# Effective diffusion in a glassy resist with partly immobilizing microvoids

## 1. System, symbols, result

Carbon dioxide leaves a film of a tert-butoxycarbonyl resist after deprotection has stopped. The film is treated as a model glass with two populations of the gas.

- $C_d$: concentration of molecules dissolved in the dense polymer.
- $C_H$: concentration of molecules held in microvoids.
- $C=C_d+C_H$: total concentration.

Conventions:

- Every concentration counts molecules per volume of the whole film, so the two populations add.
- Transport is along $x$, and a flux $J$ is positive toward larger $x$.
- $D_d$ is the diffusivity of the dissolved population. $FD_d$ is that of the microvoid population, with $F\ge 0$. Each multiplies the gradient of its own population.
- $D_d$, $F$, $K$ and $a$ are constants, with $D_d,K,a>0$. $K$ is a pure number, $a$ is a volume per molecule.

Dual-mode equilibrium is

$$C=C_d+\frac{K C_d}{1+aC_d}. \tag{1}$$

The microvoid term starts with slope $K$ and saturates at the capacity $S=K/a$.

The effective diffusivity is defined through the total concentration, $J=-D_{\rm eff}\,\partial_x C$. With the abbreviation

$$g=\frac{K}{(1+aC_d)^2} \tag{2}$$

the result is

$$\boxed{D_{\rm eff}=D_d\,\frac{1+Fg}{1+g}=D_d\,\frac{1+\dfrac{FK}{(1+aC_d)^2}}{1+\dfrac{K}{(1+aC_d)^2}}} \tag{3}$$

Route A obtains it from balances and the chain rule. Route B starts from molecular hops and capture rates, and follows the spreading of a small excess.

## 2. Route A: balances and local equilibrium

**Step A1. Fluxes.** Fick's law for each population gives

$$J_d=-D_d\,\partial_x C_d,\qquad J_H=-FD_d\,\partial_x C_H .$$

**Step A2. Balances.** Let $R$ be the net number of molecules passing from dissolved sites into microvoids, per volume and time. Then

$$\partial_t C_d=-\partial_x J_d-R,\qquad \partial_t C_H=-\partial_x J_H+R .$$

In the sum, $R$ cancels:

$$\partial_t C=-\partial_x J,\qquad J=J_d+J_H. \tag{4}$$

No rate law for $R$ is needed.

**Step A3. Local equilibrium.** At every $x$ and $t$ let $C_H=KC_d/(1+aC_d)$. Its slope is

$$\frac{dC_H}{dC_d}=K\,\frac{(1+aC_d)-aC_d}{(1+aC_d)^2}=\frac{K}{(1+aC_d)^2}=g .$$

Hence $\partial_x C_H=g\,\partial_x C_d$, and the total flux becomes

$$J=-D_d\,(1+Fg)\,\partial_x C_d. \tag{5}$$

**Step A4. Change of variable.** From (1),

$$\partial_x C=(1+g)\,\partial_x C_d .$$

Since $g>0$, the factor $1+g$ is nonzero and can be divided out:

$$J=-D_d\,\frac{1+Fg}{1+g}\,\partial_x C .$$

The coefficient of $-\partial_x C$ is (3). Equation (4) then reads

$$\partial_t C=\partial_x\!\left[D_{\rm eff}(C)\,\partial_x C\right]. \tag{6}$$

The coefficient stays inside the outer derivative because it varies with $C$.

## 3. Route B: hops, capture and the spread of an excess

**Step B1. Hops.** Divide the film into cells of width $\ell$, numbered by $j$. Cell $j$ has dissolved concentration $p_j$ and microvoid concentration $h_j$. Its microvoid capacity is $S$.

A dissolved molecule hops to each neighbouring cell at rate $w_d$. A microvoid molecule attempts a hop to the microvoids of each neighbouring cell at rate $w_h$, and succeeds with the probability that the target site is empty. With mean occupations, the net microvoid transfer from $j$ to $j+1$ is

$$w_h\left[h_j\left(1-\frac{h_{j+1}}{S}\right)-h_{j+1}\left(1-\frac{h_j}{S}\right)\right]=w_h\,(h_j-h_{j+1}).$$

The blocking terms cancel. Saturation of the voids therefore leaves the microvoid hopping term linear.

**Step B2. Capture and release.** A dissolved molecule is captured by an empty site of its own cell, with rate constant $k_a$. A held molecule is released at rate $k_r$. The net capture is

$$R_j=k_a p_j(S-h_j)-k_r h_j .$$

The mean concentrations obey

$$\dot p_j=w_d(p_{j+1}-2p_j+p_{j-1})-R_j,$$
$$\dot h_j=w_h(h_{j+1}-2h_j+h_{j-1})+R_j .$$

Set $D_d=w_d\ell^2$ and $F=w_h/w_d$.

**Step B3. Uniform state.** With equal cells at rest, $R_j=0$ gives

$$C_H=\frac{(k_a/k_r)\,S\,C_d}{1+(k_a/k_r)\,C_d}.$$

This is the microvoid term of (1), with $a=k_a/k_r$ and $K=aS$. The isotherm is an output of the rates here.

**Step B4. Small excess.** Write $p_j=C_d+u_j$ and $h_j=C_H+v_j$, and keep first order in $u_j,v_j$. The capture term becomes $\alpha u_j-\beta v_j$, with

$$\alpha=k_a(S-C_H)=\frac{k_rK}{1+aC_d},\qquad \beta=k_aC_d+k_r=k_r(1+aC_d).$$

Here $S-C_H=S/(1+aC_d)$ was used. The ratio is

$$\frac{\alpha}{\beta}=\frac{K}{(1+aC_d)^2}=g. \tag{7}$$

One factor $1+aC_d$ comes from the loss of empty sites. The other comes from the faster relaxation of a microvoid excess.

**Step B5. Shares of the excess.** Put an excess, scaled to total 1, into the dissolved sites of cell $j=0$. Let $U=\sum_j u_j$ and $V=\sum_j v_j$. Hops conserve each sum, so $U+V=1$ and

$$\dot U=-\alpha U+\beta V .$$

With $\lambda=\alpha+\beta$ and $U(0)=1$,

$$U=\frac{\beta+\alpha e^{-\lambda t}}{\lambda},\qquad V=\frac{\alpha\,(1-e^{-\lambda t})}{\lambda}.$$

**Step B6. Spread.** Define $M=\ell^2\sum_j j^2(u_j+v_j)$. Shifting the summation index gives

$$\sum_j j^2(u_{j+1}-2u_j+u_{j-1})=\sum_j\left[(j-1)^2-2j^2+(j+1)^2\right]u_j=2U,$$

and the same holds for the microvoids, with $v_j$ and $V$ in place of $u_j$ and $U$. Capture cancels in the sum. Hence

$$\dot M=2D_d\,(U+FV).$$

Integration from $M(0)=0$ yields

$$M=2D_d\,\frac{\beta+F\alpha}{\lambda}\,t+\frac{2D_d(1-F)\alpha}{\lambda^2}\left(1-e^{-\lambda t}\right). \tag{8}$$

The second term tends to a constant. Half the long-time slope of $M$ is the diffusivity

$$D=D_d\,\frac{\beta+F\alpha}{\alpha+\beta}=D_d\,\frac{1+Fg}{1+g}. \tag{9}$$

The last form follows on division by $\beta$ and use of (7).

**Step B7. Identification with $D_{\rm eff}$.** It remains to show that a long-wave excess obeys a diffusion law with this $D$. Take $u_j,v_j\propto e^{ikj\ell+st}$ and let

$$\kappa=\frac{2(1-\cos k\ell)}{\ell^2},$$

which tends to $k^2$ for $k\ell\to0$. A nonzero solution requires

$$s^2+s\left[\lambda+(1+F)D_d\kappa\right]+D_d\kappa(\beta+F\alpha)+FD_d^2\kappa^2=0. \tag{10}$$

At $\kappa=0$ the roots are $0$ and $-\lambda$. The second belongs to the exchange between populations and dies out. Insert $s=-D\kappa+s_2\kappa^2+\dots$ for the first. Order $\kappa$ reproduces (9). Order $\kappa^2$ gives

$$s_2=\frac{(D_d-D)(D-FD_d)}{\lambda}=\frac{\alpha\beta(1-F)^2D_d^2}{\lambda^3}. \tag{11}$$

Now linearize the coarse law $\partial_tC=\partial_x(D_{\rm eff}\partial_xC)$ about a uniform level. A wave $e^{ikx+st}$ has $s=-D_{\rm eff}k^2$. Comparison with the slow root in the limit $k\to0$ gives $D_{\rm eff}=D$, which is (3). The background level was arbitrary, so the result holds at each $C_d$.

## 4. Consequences

**Bounds and trend.** Division in (3) gives

$$\frac{D_{\rm eff}}{D_d}=F+\frac{1-F}{1+g}. \tag{12}$$

- For $0\le F<1$, $D_{\rm eff}$ lies between $FD_d$ and $D_d$.
- $g$ falls as $C_d$ rises, so $D_{\rm eff}$ then rises with $C_d$.
- $C_d\to0$: $D_{\rm eff}\to D_d(1+FK)/(1+K)$.
- $aC_d\to\infty$: $g\to0$ and $D_{\rm eff}\to D_d$.
- $F=1$: $D_{\rm eff}=D_d$ at every level.
- $F=0$: held molecules do not move between voids, and $D_{\rm eff}=D_d/(1+g)$.

For $F<1$, a film that empties of carbon dioxide therefore has a falling $D_{\rm eff}$.

**Total concentration as input.** Multiplying (1) by $1+aC_d$ gives

$$aC_d^2+(1+K-aC)\,C_d-C=0 .$$

The product of the roots is $-C/a<0$ for $C>0$, so one root is positive:

$$C_d=\frac{aC-1-K+\sqrt{(1+K-aC)^2+4aC}}{2a}. \tag{13}$$

Insert this $C_d$ in (3) to obtain $D_{\rm eff}(C)$.

**Steady flux.** Let a film of thickness $L$ have dissolved concentration $C_{d,0}$ on one face and zero on the other. At steady state $J$ is constant, and integration of (5) across the film gives

$$JL=D_d\left[C_{d,0}+\frac{FKC_{d,0}}{1+aC_{d,0}}\right].$$

The microvoids enter with weight $F$. For $F=0$ they store gas without changing the steady flux.

**A different mobility convention.** Suppose the microvoid flux is written with a chemical-potential gradient, for an ideal dissolved population in local equilibrium with the voids:

$$J_H=-D_H'\,C_H\,\partial_x\ln C_d=-D_H'\,\frac{K}{1+aC_d}\,\partial_xC_d .$$

Equality with $-FD_d\,g\,\partial_xC_d$ requires $D_H'=FD_d/(1+aC_d)$. A constant $D_H'$ is thus a different model from a constant $FD_d$. Its numerator carries the first power of $1+aC_d$, and (3) carries the second.

## 5. Worked model film

All material parameters here are assumed: $K=$ 8, $a=$ 20 nm³, $F=$ 0.1 and $D_d=$ 10⁻⁸ cm²/s. The numbers belong to this model film.

| $C_d$ (nm⁻³) | $C$ (nm⁻³) | $g$ | $D_{\rm eff}/D_d$ |
|---|---|---|---|
| 0 | 0 | 8 | 0.200 |
| 0.05 | 0.250 | 2 | 0.400 |
| 0.2 | 0.520 | 0.320 | 0.782 |

The last column rises with concentration, as (12) requires for $F<1$.

The plot below shows $D_{\rm eff}/D_d$ against the total concentration $C$, from (13) and (3), for four values of $F$ with $K=$ 8 and $a=$ 20 nm³ held fixed. For $F<1$ each curve climbs from its dilute value toward 1 as the microvoids fill, and the climb is larger the less mobile the held molecules are. For $F=1$ the concentration has no effect.

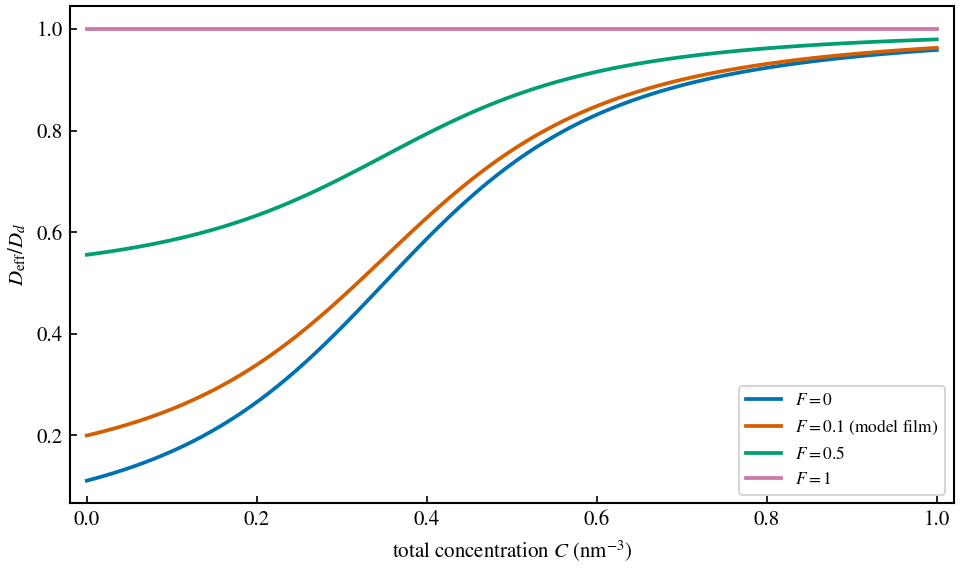

**Late escape.** The film has thickness $L=$ 500 nm. The substrate at $x=0$ is sealed, and the free surface at $x=L$ is held at zero concentration. In the dilute limit $aC_d\to0$ the diffusivity is the constant $D_0=D_d(1+FK)/(1+K)$. The slowest mode that meets both boundary conditions is

$$C\propto\cos\!\left(\frac{\pi x}{2L}\right)e^{-t/\tau},\qquad \tau=\frac{4L^2}{\pi^2D_0}.$$

With $D_0=$ 2.00 × 10⁻⁹ cm²/s, the decay time is $\tau=$ 0.507 s.

**Effect of finite exchange.** Take an assumed release rate $k_r=$ 1000 s⁻¹. In the dilute limit $\alpha=k_rK$ and $\beta=k_r$. Let both populations obey the same boundary conditions, and let $\ell\to0$. The cosine mode then satisfies (10) with $\kappa=(\pi/2L)^2$. The slow root gives a decay rate of 1.9731 s⁻¹, against $1/\tau=$ 1.9739 s⁻¹ from local equilibrium. The rate is lower by 0.044 %. The sign agrees with (11), where $s_2>0$ for $F\ne1$.

## 6. What each route assumes

**Shared premises**

- The film is at rest, with constant thickness and temperature, and without bulk flow.
- No carbon dioxide is generated or consumed during the transport considered.
- $D_d$, $F$, $K$ and $a$ do not vary with position, time or concentration.
- A molecule passes between the populations at one place. A gradient of one population drives no flux of the other.

**Route A**

- Fick's law holds for each population separately.
- The isotherm (1) is given, and it holds at every point and time.
- Gradients may have any size for which these two premises hold. The nonlinear equation (6) follows directly.
- Capture and release rates are not specified.

**Route B**

- Molecules hop between neighbouring cells at constant rates, and a hop into a void requires an empty site.
- Capture follows the product of mean dissolved concentration and mean empty capacity. Correlations between these two are neglected.
- The excess is small, and the background is uniform.
- The diffusion law is read off for long waves and after the exchange transient. Local equilibrium of the excess is not imposed, and (11) gives the first correction for finite exchange.
- Use of the coefficient in a nonuniform film adds a premise: each region is close to a uniform state over the distance and time that exchange needs.

The routes share the conserved total and the two mobilities. In A the factor $g$ is the slope of a given isotherm. In B it is the ratio of two linearized rates.